# Response of an RKR well width to changes in the spectrum

**Problem.** A non-rotating diatomic molecule of reduced mass $\mu$ has a smooth single-well potential $V(r)$, zero at its minimum. Its levels $E=an-bn^2$ obey first-order WKB quantisation, $\oint p\,dr=2\pi\hbar n$, with $n=v+\tfrac12$ treated as continuous. A model of the process gas $^{35}\mathrm{Cl}_2$ has atomic mass 34.97 amu and assumed constants $a$ = 30 meV and $b$ = 0.6 meV.

Predict, then calculate, how the model's Rydberg–Klein–Rees (RKR) width $W=r_2-r_1$ between the turning points at fixed energy $U$ = 300 meV responds when:

1. $a$ rises by 2%;
2. $b$ rises by 2%;
3. the atomic mass rises to 36.97 amu with $a$ and $b$ fixed;
4. the mass rises likewise with $V$ fixed (isotopic substitution);
5. the period lengthens by $\delta T$ = 10 fs at energies above $E_1$ = 200 meV.

**Inversion.** Let $f(x)=\int_0^x\phi(t)(x-t)^{-\alpha}dt$, with $\phi$ integrable and $0<\alpha<1$. Multiply by $(y-x)^{\alpha-1}$, integrate over $x$ and exchange the integrations. Euler's beta integral, $\int_t^y(y-x)^{\alpha-1}(x-t)^{-\alpha}dx=\pi/\sin\pi\alpha$, gives

$$\int_0^y\phi(t)\,dt=\frac{\sin\pi\alpha}{\pi}\int_0^y f(x)(y-x)^{\alpha-1}dx,$$

whose derivative is $\phi(y)$. Adding the two sides of the well, the period is $T(E)=\sqrt{2\mu}\int_0^E W'(u)(E-u)^{-1/2}du$. With $\alpha=\tfrac12$ and $W(0)=0$,

$$W(U)=\frac{1}{\pi\sqrt{2\mu}}\int_0^U\frac{T(E)\,dE}{\sqrt{U-E}}.\tag{1}$$

For energies below $D=a^2/4b$ = 375 meV, the quantisation rule gives

$$T(E)=2\pi\hbar\frac{dn}{dE}=\frac{2\pi\hbar}{\sqrt{a^2-4bE}}.\tag{2}$$

**Reasoning.** The kernel of (1) is positive, so at fixed mass longer periods mean a wider well. Put $q=D/(D-E)$, and let $Q$ be its average over $0<E<U$ with weight $T/\sqrt{U-E}$. Then $Q$ lies between 1 and $D/(D-U)$ = 5.

1. Since $\partial\ln T/\partial\ln a=-q$, we have $\partial\ln W/\partial\ln a=-Q$. The well narrows more than proportionally.
2. Since $\partial\ln T/\partial\ln b=(q-1)/2$, we have $\partial\ln W/\partial\ln b=(Q-1)/2$. The well widens.
3. The period is unchanged, so $W\propto\mu^{-1/2}$. The well narrows.
4. Now $T\propto\sqrt\mu$, which cancels the prefactor of (1). By (2), $a\propto\mu^{-1/2}$ and $b\propto\mu^{-1}$, and the three responses sum to $Q/2-(Q-1)/2-1/2=0$.
5. Widths below $E_1$ are unchanged and those above grow. Because $T(0)\le T(E)\le T(U)$ in the original well, $\Delta W/W$ lies between $\sqrt{1-E_1/U}\,\delta T/T(U)$ and $\sqrt{1-E_1/U}\,\delta T/T(0)$.

**Calculation.** Insert (2) in (1) and substitute $U-E=(D-U)\sinh^2\theta$:

$$W=\hbar\sqrt{\frac{2}{\mu b}}\,\operatorname{artanh}s,\qquad s=\sqrt{\frac UD}=\frac{2\sqrt{bU}}{a}.\tag{3}$$

The original width is 1.289 Å. Differentiating (3) with respect to $a$ gives

$$Q=\frac{s}{(1-s^2)\operatorname{artanh}s},$$

which equals 3.10. For case 5, equation (1) gives

$$\Delta W=\frac{2\,\delta T}{\pi}\sqrt{\frac{U-E_1}{2\mu}}.\tag{4}$$

In cases 1–4 the prediction is the logarithmic derivative times the fractional change of the parameter, and the calculated value is (3) with the new parameters; $U<D$ holds in each. Case 5 compares the bounds with (4).

| Case | Predicted $\Delta W/W$ (%) | Calculated $\Delta W/W$ (%) | New width (Å) |
|---|---|---|---|
| 1. Larger $a$ | −6.20 | −5.64 | 1.216 |
| 2. Larger $b$ | +2.10 | +2.20 | 1.317 |
| 3. Heavier, same levels | −2.86 | −2.74 | 1.253 |
| 4. Heavier, same potential | 0 | 0 | 1.289 |
| 5. Longer period | +1.87 to +4.19 | +2.59 | 1.322 |

As $U\to D$, $Q$ diverges, so the relative width becomes arbitrarily sensitive to $a$ and $b$, while the mass response at fixed levels stays $-\tfrac12$.

Evaluating (3) and (4) at other energies shows this growing sensitivity: the plot gives the calculated $\Delta W/W$ against $U$ for the same five changes to the original model ($a$ = 30 meV, $b$ = 0.6 meV), with the table's $U$ = 300 meV marked. The responses to $a$ and $b$ steepen as $U$ nears $D$ = 375 meV, whereas the heavier mass gives −2.74% at every energy with the levels fixed and zero with the potential fixed. The longer period leaves the width unchanged up to $E_1$ = 200 meV and widens the well only above it.

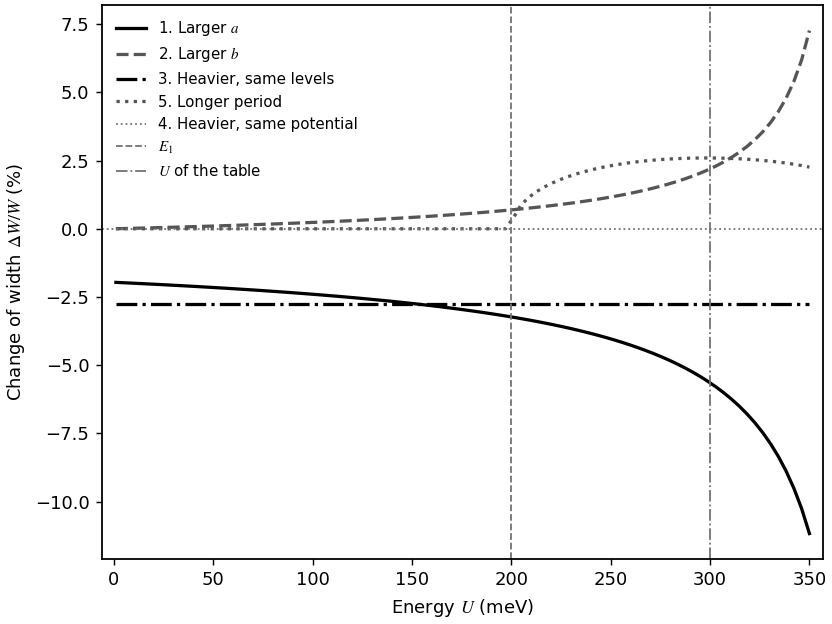

